\paragraph{What is held fixed.}
Identical spins $S$ occupy the $N$ sites of a Bravais lattice, and $z$ lies along the static field. The Hamiltonian is the sum of
\begin{equation}
\begin{gathered}
H_Z=\hbar\omega_0S^z,\qquad H_{\rm ex}=\sum_{i<j}J_{ij}\,\mathbf S_i\cdot\mathbf S_j,\\
H_d=\hbar\sum_{i<j}\omega_{ij}\left[\mathbf S_i\cdot\mathbf S_j-3(\mathbf S_i\cdot\mathbf n_{ij})(\mathbf S_j\cdot\mathbf n_{ij})\right].
\end{gathered}
\end{equation}
Spin operators are dimensionless, and those without a site index are totals. The unit bond vector $\mathbf n_{ij}$ makes the angle $\theta_{ij}$ with the field, and $\omega_{ij}=\mu_0g^2\mu_B^2/(4\pi\hbar r_{ij}^3)$. We take the high-temperature limit, so that $\langle\cdots\rangle$ is the normalised trace. The relaxation function and the line shape are defined by
\begin{equation}
\phi(t)=e^{-i\omega_0t}\frac{\langle S^+(t)S^-\rangle}{\langle S^+S^-\rangle},\qquad
I(\omega)=\frac1\pi\,{\rm Re}\int_0^\infty\phi(t)e^{-i\omega t}\,dt,
\end{equation}
where $\omega$ is the offset from $\omega_0$. Widths are angular frequencies. Since $H_{\rm ex}$ commutes with the total spin, $\phi=1$ in the absence of $H_d$: exchange acts on the line by making $H_d$ time dependent.

\paragraph{Where the factor $t-u$ comes from.}
Let $H_d(t)$ evolve under $H_Z+H_{\rm ex}$, and expand $\phi$ in $H_d$. The first order vanishes, because $\langle[H_d,S^+]S^-\rangle=2\langle H_dS^z\rangle=0$. Cyclic permutation under the trace turns the second order into $-\int_0^tdt_1\int_0^{t_1}dt_2\,K(t_1-t_2)$, with
\begin{equation}
K(u)=\frac{\langle[H_d(u),S^+]\,[H_d,S^+]^\dagger\rangle}{\hbar^2\langle S^+S^-\rangle}.
\end{equation}
At fixed $u=t_1-t_2$, the time $t_1$ runs from $u$ to $t$, which gives the weight $t-u$. Our closure premise is that the series for $\ln\phi$ is cut off at this order, the second cumulant.

Split $H_d=\sum_{m=-2}^2G_m$ with $[S^z,G_m]=mG_m$. The Zeeman motion multiplies $G_m$ by $e^{im\omega_0u}$, and products with different $m$ have zero trace. Hence
\begin{equation}\label{eq:cum}
\phi(t)=\exp\left[-\sum_mM^{(m)}\int_0^t(t-u)\,\psi_m(u)\,e^{im\omega_0u}\,du\right].
\end{equation}
Here $M^{(m)}$ is the share of $G_m$ in $K(0)$, and $\psi_m$ is the autocorrelation of $[G_m,S^+]$ under exchange, real by time reversal and normalised to $\psi_m(0)=1$. The secular term, $m=0$, taken alone gives, with $M_2=M^{(0)}$ and $\psi=\psi_0$,
\begin{equation}\label{eq:sec}
\phi(t)=\exp\left[-M_2\int_0^t(t-u)\,\psi(u)\,du\right].
\end{equation}

\paragraph{What the moments are.}
Put $A_{ij}=\omega_{ij}(1-3\cos^2\theta_{ij})$. Then $G_0=\frac\hbar2\sum_{i<j}A_{ij}(3S_i^zS_j^z-\mathbf S_i\cdot\mathbf S_j)$, and the scalar product drops out of the commutator:
\begin{equation}\label{eq:comm}
[G_0,S^+]=\frac{3\hbar}2\sum_{i\ne j}A_{ij}S_i^zS_j^+,\qquad
M_2=\frac34S(S+1)\sum_jA_{ij}^2 .
\end{equation}
The second equality uses the orthogonality of the terms under the trace and $\langle(S_i^z)^2\rangle=S(S+1)/3$.

For general $m$, each bond contributes a component $T_m$ of a rank-2 spin tensor times a spherical harmonic. The components have equal norms, and $[S^+,T_m]=\sqrt{6-m(m+1)}\,T_{m+1}$. The weights for $m=-2,\dots,2$ are therefore $4,6,6,4,0$. The squared harmonics for $|m|=0,1,2$ are, in a common normalisation, $\frac14(3\cos^2\theta_{ij}-1)^2$, $\frac32\sin^2\theta_{ij}\cos^2\theta_{ij}$ and $\frac38\sin^4\theta_{ij}$. Scaling from $M_2$ gives
\begin{equation}\label{eq:mom}
\begin{aligned}
M'&=M^{(1)}+M^{(-1)}=\frac34S(S+1)\sum_j10\,\omega_{ij}^2\sin^2\theta_{ij}\cos^2\theta_{ij},\\
M''&=M^{(2)}+M^{(-2)}=\frac34S(S+1)\sum_j\omega_{ij}^2\sin^4\theta_{ij}.
\end{aligned}
\end{equation}

\paragraph{What ``fast decay'' has to mean.}
If $\psi$ is absolutely integrable, dominated convergence gives $\int_0^t(1-u/t)\psi\,du\to\int_0^\infty\psi\,du$, so the exponent of \eqref{eq:sec} grows linearly. In this comment and the next we call the limit $1/\omega_e$ and take $\psi_m=e^{-\omega_eu}$ for every $m$. Then
\begin{equation}\label{eq:exp}
\int_0^t(t-u)e^{-\omega_eu}\,du=\frac{\omega_et-1+e^{-\omega_et}}{\omega_e^2}.
\end{equation}
For $\omega_et\ll1$ this is $t^2/2$, which alone would give a Gaussian line of variance $M_2$. If $M_2\ll\omega_e^2$, however, $\phi$ is still close to 1 when the linear regime begins, and
\begin{equation}
\phi=e^{-\gamma t},\qquad I(\omega)=\frac1\pi\frac{\gamma}{\gamma^2+\omega^2},\qquad\gamma=\frac{M_2}{\omega_e}.
\end{equation}
The half width $\gamma$ of this Lorentzian is smaller than $\sqrt{M_2}$ by the factor $\sqrt{M_2}/\omega_e$.

\paragraph{Why $10/3$ is an average.}
Each term of \eqref{eq:cum} adds the rate $M^{(m)}/(\omega_e-im\omega_0)$. The imaginary parts shift the line, and we measure widths about the shifted centre. The real parts sum to
\begin{equation}\label{eq:rate}
\gamma=\frac{M_2}{\omega_e}+\frac{M'\omega_e}{\omega_e^2+\omega_0^2}+\frac{M''\omega_e}{\omega_e^2+4\omega_0^2}.
\end{equation}
Over the sphere, $(3\cos^2\theta-1)^2$, $10\sin^2\theta\cos^2\theta$ and $\sin^4\theta$ average to $4/5$, $4/3$ and $8/15$. With a bar for the average over field directions,
\begin{equation}
\bar\gamma=\frac{\bar M_2}{\omega_e}\left[1+\frac{5/3}{1+\omega_0^2/\omega_e^2}+\frac{2/3}{1+4\omega_0^2/\omega_e^2}\right].
\end{equation}
The bracket tends to 1 for $\omega_e\ll\omega_0$ and to $10/3$ for $\omega_e\gg\omega_0$. For a single orientation the second limit is replaced by $1+(M'+M'')/M_2$.

\paragraph{Why conservation produces a tail.}
Define $\mathbf S_{\mathbf q}=N^{-1/2}\sum_je^{i\mathbf q\cdot\mathbf r_j}\mathbf S_j$ and $A_{\mathbf q}=\sum_jA_{ij}e^{i\mathbf q\cdot\mathbf r_{ij}}$. The commutator in \eqref{eq:comm} becomes $\frac{3\hbar}2\sum_{\mathbf q}A_{\mathbf q}S^z_{\mathbf q}S^+_{-\mathbf q}$. We add two premises. First, its four-spin autocorrelation factorises into a longitudinal and a transverse pair correlation. By isotropy these share one normalised form $f_{\mathbf q}(t)$, so
\begin{equation}\label{eq:modes}
M_2\psi(t)=\frac34S(S+1)\,\frac1N\sum_{\mathbf q}A_{\mathbf q}^2f_{\mathbf q}(t)^2 .
\end{equation}
The terms with $m\ne0$ have the same form with their own angular factors. Conservation of the total spin forces $f_{\mathbf 0}=1$. Second, the spin density diffuses on an infinite chain ($d=1$) or square lattice ($d=2$) of spacing $\ell$:
\begin{equation}
f_{\mathbf q}(t)=\exp\left[-2\omega_et\sum_{\alpha=1}^d(1-\cos q_\alpha\ell)\right].
\end{equation}
From here on $\omega_e$ is the hopping rate in this law, and the diffusion constant is $D=\omega_e\ell^2$.

For $\omega_et\gg1$ the sum \eqref{eq:modes} is dominated by small $q$, where $f_{\mathbf q}^2=e^{-2Dq^2t}$. For $d\le2$ the lattice sum of $r^{-3}$ converges, so $A_{\mathbf q}$ may be replaced by $A_{\mathbf 0}$. Each dimension supplies $\ell\int e^{-2Dq^2t}dq/2\pi=(8\pi\omega_et)^{-1/2}$, whence
\begin{equation}\label{eq:tail}
M_2\psi(t)\simeq\frac34S(S+1)\frac{A_{\mathbf 0}^2}{(8\pi\omega_et)^{d/2}}.
\end{equation}
A tail $t^{-d/2}$ is integrable for $d>2$. For $d=1$ and $d=2$ it is not, and the premise behind the Lorentzian fails unless $A_{\mathbf 0}=0$.

\paragraph{Where the powers $3/2$ and $4/3$ come from.}
In a chain all bonds make the same angle $\theta$ with the field. Let $\omega_d$ be $\omega_{ij}$ for nearest neighbours, and let $\zeta$ be Riemann's function. Equations \eqref{eq:comm} and \eqref{eq:mom} give $M_2=M_*(3\cos^2\theta-1)^2$, $M'=10M_*\sin^2\theta\cos^2\theta$ and $M''=M_*\sin^4\theta$, with $M_*=\frac32\zeta(6)S(S+1)\omega_d^2$. The angle cancels from \eqref{eq:modes}, so all $\psi_m$ equal
\begin{equation}\label{eq:chain}
\psi(t)=\int_0^\pi\frac{dk}\pi\,We^{-\Lambda t},\qquad
W=\frac2{\zeta(6)}\left(\sum_{j=1}^\infty\frac{\cos jk}{j^3}\right)^2,
\end{equation}
where $k=q\ell$ and $\Lambda=4\omega_e(1-\cos k)$. The tail is $\psi\simeq\kappa(\omega_et)^{-1/2}$, with $\kappa=\zeta(3)^2/[\sqrt{2\pi}\,\zeta(6)]=0.567$. Since $\int_0^t(t-u)u^{-1/2}du=\frac43t^{3/2}$, the leading term of \eqref{eq:sec} for $\omega_et\gg1$ is
\begin{equation}\label{eq:one}
\phi=e^{-(\Gamma t)^{3/2}},\qquad
\Gamma=\left(\frac{4\kappa M_2}3\right)^{2/3}\omega_e^{-1/3}
=\left(\frac{4\kappa M_*}3\right)^{2/3}\frac{|3\cos^2\theta-1|^{4/3}}{\omega_e^{1/3}}.
\end{equation}
The angular factor is thus the one already contained in $M_2^{2/3}$. The decay takes place within the tail if $\Gamma\ll\omega_e$, which again means $M_2\ll\omega_e^2$. The half width at half maximum is $x_h\Gamma$, where
\begin{equation}
\int_0^\infty e^{-s^{3/2}}\cos(x_hs)\,ds=\frac12\int_0^\infty e^{-s^{3/2}}ds,\qquad x_h=1.44.
\end{equation}

\paragraph{What survives where $\Gamma$ vanishes.}
For $m\ne0$ the oscillation in \eqref{eq:cum} makes the integral of the tail converge: $\int_0^\infty u^{-1/2}\cos\omega u\,du=\sqrt{\pi/2\omega}$. For $t\gg1/\omega_0$ these terms multiply $|\phi|$ by $e^{-\gamma't}$, and to leading order in $\omega_0/\omega_e\ll1$
\begin{equation}\label{eq:magic}
\gamma'=\kappa\sqrt{\frac{\pi}{2\omega_0\omega_e}}\left(M'+\frac{M''}{\sqrt2}\right).
\end{equation}
At the magic angle, $\cos^2\theta=1/3$, we have $\Gamma=0$. The line there is a Lorentzian of half width $\gamma'$, provided $\gamma'\ll\omega_0$.

\paragraph{What $a$ and $b$ hide in a plane.}
Now let $\theta$ be the angle between the field and the normal of the square lattice. Fourfold symmetry makes the mean of $\cos^2\theta_{ij}$ over each neighbour shell equal to $\frac12\sin^2\theta$. Hence $A_{\mathbf 0}=\frac12\Omega(3\cos^2\theta-1)$ with $\Omega=\sum_j\omega_{ij}$, and \eqref{eq:tail} becomes
\begin{equation}
M_2\psi\simeq\frac{b_0(3\cos^2\theta-1)^2}{t},\qquad b_0=\frac{3S(S+1)\Omega^2}{128\pi\omega_e}.
\end{equation}
The tail enters through $\int_{1/\omega_e}^t(t-u)\,du/u=t\ln\omega_et-t+1/\omega_e$. Since $A_{\mathbf q}-A_{\mathbf 0}=O(q)$, the remainder of $\psi$ is $O(t^{-3/2})$ and integrable. This remainder, the early times and the nonsecular terms all add to the exponent in proportion to $t$. Collecting every linear term in $at$, we have for $t\gg1/\omega_e,\,1/\omega_0$
\begin{equation}
-\ln|\phi|\simeq at+b_0(3\cos^2\theta-1)^2\,t\ln\omega_et .
\end{equation}
Define the width $\Delta$ by $|\phi(1/\Delta)|=e^{-1}$, which for a Lorentzian is the half width. Then
\begin{equation}
\Delta=a+b\,(3\cos^2\theta-1)^2,\qquad b=b_0\ln(\omega_e/\Delta).
\end{equation}
Constant coefficients require two further premises: $a$ is replaced by its average over field directions, and the logarithm is evaluated at one representative width.

\paragraph{Numbers for a manganese chain.}
As a model for a chain of the tetramethylammonium manganese trichloride kind, assume $S=2.5$, $g=2$, $\ell=0.33$~nm and $\omega_e=5$~ps$^{-1}$, with no coupling between chains. The results belong to this model. Take $\omega_0/2\pi=10$~GHz, and convert widths to field units with the factor $\hbar/g\mu_B$. The dipolar frequency is $\omega_d=9.08$~ns$^{-1}$.

With the field along the chain, $M'=M''=0$ and $\sqrt{M_2}=66.3$~ns$^{-1}$. Equation \eqref{eq:one} gives $\Gamma=13.0$~ns$^{-1}$ and a half width of 107~mT. This is 21 times the fast-decay value $M_2/\omega_e$, which for the same $\omega_e$ amounts to 5.00~mT. At the magic angle, 54.7 degrees, equation \eqref{eq:magic} gives $\gamma'=3.54$~ns$^{-1}$, or 20.1~mT. The ratios required to be large are $\omega_e/\Gamma=384$, $\omega_e/\omega_0=79.6$ and $\omega_0/\gamma'=17.8$, each above ten.

How does the width of the line depend on the direction of the field? For the same parameters, the plot shows the secular half width $x_h\Gamma$ from \eqref{eq:one} and the nonsecular width $\gamma'$ from \eqref{eq:magic}, each taken alone, together with the fast-decay width $\gamma$ from \eqref{eq:rate}. The secular width falls from 107 mT along the chain to zero at the magic angle, where only $\gamma'$ survives, and recovers to 42.3 mT across the chain, whereas the fast-decay width never exceeds 5.00 mT and has no dip at the magic angle.

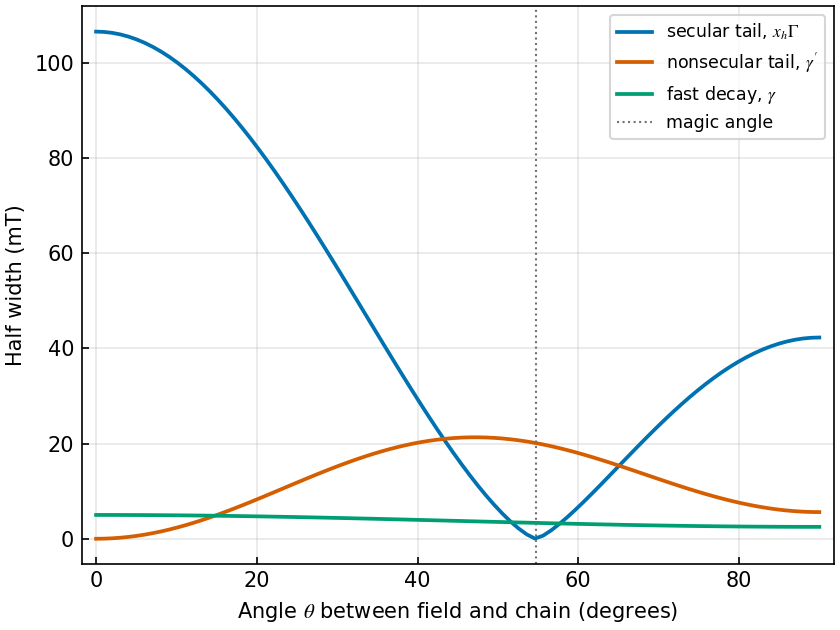

The error of keeping the tail alone follows from \eqref{eq:chain}, which is a superposition of exponentials. Apply \eqref{eq:exp} and \eqref{eq:rate} to each of them, with $\Lambda$ in place of $\omega_e$, and integrate with the weight $W\,dk/\pi$. Along the chain, the exponent at $t=1/\Gamma$ is then 0.93 instead of 1. At the magic angle, the half width is 16.6~mT instead of 20.1~mT.